# Square-root roughening: limits and scaling

## Model and conventions

- A model resist film erodes in an oxygen plasma by loss of clusters of height $c$. The surface is divided into $M$ columns of lateral width $a$.
- In each of $n$ rounds, every column loses one block with probability $p$, independently of other columns and rounds. No column runs out of material.
- Mean etch depth: $d=npc$.
- Initial column heights are independent of each other and of the etching, with common mean and variance $w_0^2$.
- $\sigma$ is the standard deviation of one column's height. $W$ is the root of the expected mean-square deviation from the average height of the $M$ columns.

The block count $N$ is binomial, with variance $np(1-p)$. Variances of independent terms add:

$$\sigma^2=w_0^2+c^2np(1-p)=w_0^2+(1-p)\,c\,d .$$

**Random removal in continuous time:** $n\to\infty$, $p\to0$ at fixed $np=d/c$. Then $N$ is Poisson distributed, and for a flat start

$$w=\sqrt{c\,d}.$$

The growth exponent in depth is $1/2$. At constant mean etch rate $d\propto t$, so the exponent in time is also $1/2$.

## Dimensional analysis

Take $w_0=0$ and Poisson removal. The width $a$ does not enter the variance of a single column. The lengths left are $c$ and $d$:

$$w=c\,F(q),\qquad q=d/c .$$

Dimensions leave $F$ open; independence fixes it up to a constant, and the limit $q\to0$ fixes the constant.

1. Successive depth increments are independent: $F^2(q_1+q_2)=F^2(q_1)+F^2(q_2)$.
2. Since $F^2\ge0$, this gives $F^2=Kq$.
3. For $q\to0$, one block is lost with probability $q+O(q^2)$, and multiple losses contribute $O(q^2)$. The variance of $N$ is $q+O(q^2)$, so $K=1$.

## Depth against block height

Still with a flat start and Poisson removal, $w/d=\sqrt{c/d}$. The crossover is $d=c$:

- $d<c$: roughness exceeds mean depth. The fraction of columns hit at least once is $1-e^{-q}=q-q^2/2+\dots$
- $d>c$: roughness is below mean depth, and $w/d\to0$ as $d/c\to\infty$.

## Initial roughness

Keep Poisson removal, now with $w_0>0$. One ratio, formed from $d$, $c$ and $w_0$, fixes $\sigma/w_0$:

$$s=\frac{cd}{w_0^2},\qquad \sigma=w_0\sqrt{1+s}.$$

- **Small $s$** (small $d$, small $c$ or large $w_0$): $\sigma\simeq w_0+cd/(2w_0)$.
- **Large $s$** (large $d$, large $c$ or small $w_0$): $\sigma\simeq\sqrt{cd}\,\bigl[1+w_0^2/(2cd)\bigr]$.

Crossover at $s=1$:

$$d^*=\frac{w_0^2}{c},\qquad c^*=\frac{w_0^2}{d},\qquad w_0^*=\sqrt{cd}.$$

The local exponent is

$$\beta=\frac{d\ln\sigma}{d\ln d}=\frac{s}{2(1+s)} .$$

It tends to $s/2$ for small $s$, equals $1/4$ at $s=1$, and approaches $1/2-1/(2s)$ for large $s$.

The ratio $s$ is varied on a logarithmic axis, and $\sigma/w_0$ for Poisson removal is plotted against it, together with the contributions of initial roughness alone and etching alone. These two lines cross at $s=1$, where the full curve lies above both by a factor $\sqrt2$. Its slope on the logarithmic axes is $\beta$, which rises from near zero on the left towards $1/2$ on the right.

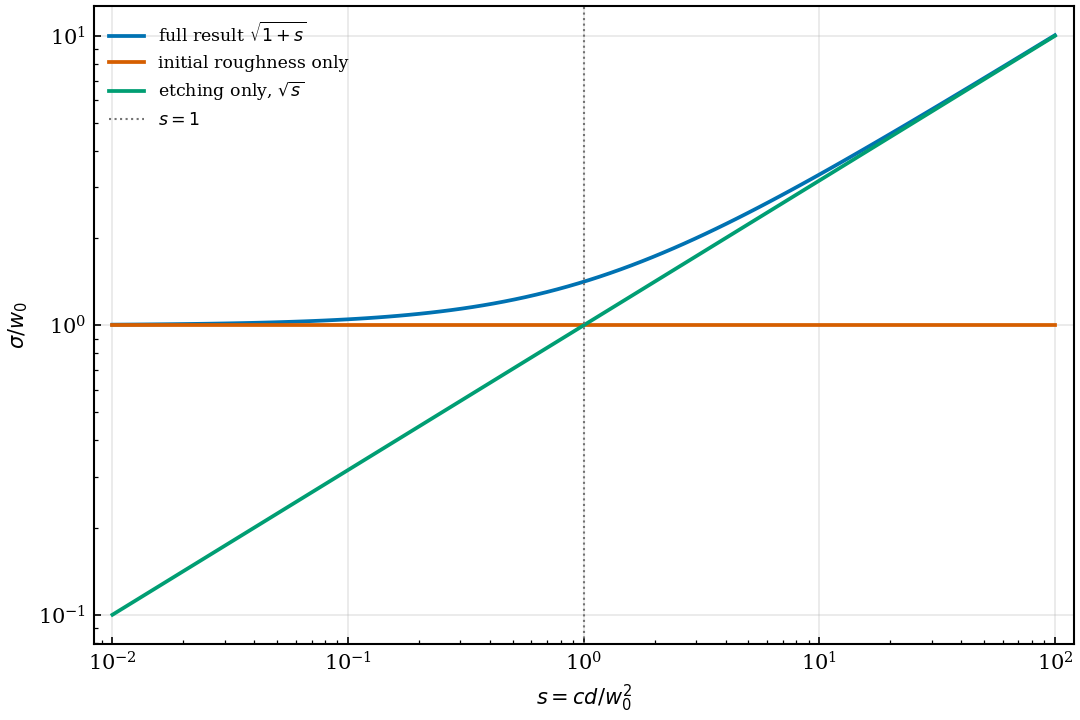

## Removal probability per round

**Small $p$, fixed $d$.** With $\sigma_0^2=w_0^2+cd$,

$$\sigma\simeq\sigma_0\left[1-\frac{p\,cd}{2\sigma_0^2}\right].$$

**$p$ near 1, fixed $n$.** Put $\epsilon=1-p$. Nearly every column loses a block in every round, and for $w_0>0$

$$\sigma\simeq w_0+\frac{nc^2\epsilon}{2w_0}.$$

**Crossover at fixed $n$.** Removal and initial variances are equal when $nc^2p(1-p)=w_0^2$. If $nc^2>4w_0^2$, the roots are

$$p_\pm=\tfrac12\left[1\pm\sqrt{1-4w_0^2/(nc^2)}\right].$$

Removal noise dominates between them.

## Number of columns

Subtracting the sample average removes its variance $\sigma^2/M$:

$$W^2=\sigma^2\left(1-\frac1M\right).$$

- $M=1$: $W=0$.
- Large $M$: $W\simeq\sigma[1-1/(2M)]$.
- Crossover, defined by $W^2=\sigma^2/2$: $M=2$.

## Numbers for the model resist

Assumed: $c=2$ nm, $w_0=3$ nm, $a=5$ nm. For Poisson removal:

| $d$ (nm) | $\sqrt{cd}$ (nm) | $\sigma$ (nm) | $\beta$ |
|---:|---:|---:|---:|
| 1 | 1.41 | 3.32 | 0.0909 |
| 10 | 4.47 | 5.39 | 0.345 |
| 100 | 14.1 | 14.5 | 0.478 |

- Initial and etch-induced variances are equal at $d^*=4.50$ nm.
- At $d=1$ nm, a fraction 0.393 of the columns has been hit; the leading term $q$ gives 0.500.
- At $d=100$ nm, an assumed $p=0.2$ in place of the Poisson limit lowers $\sigma$ to 13 nm; the first-order formula gives 13.1 nm. This takes $n=250$ rounds, for which $p_+=0.9909$.
- A square scan of side 50 nm holds $M=100$ columns. At $d=100$ nm with Poisson removal, $W=14.4$ nm, lower than $\sigma$ by 0.501 %.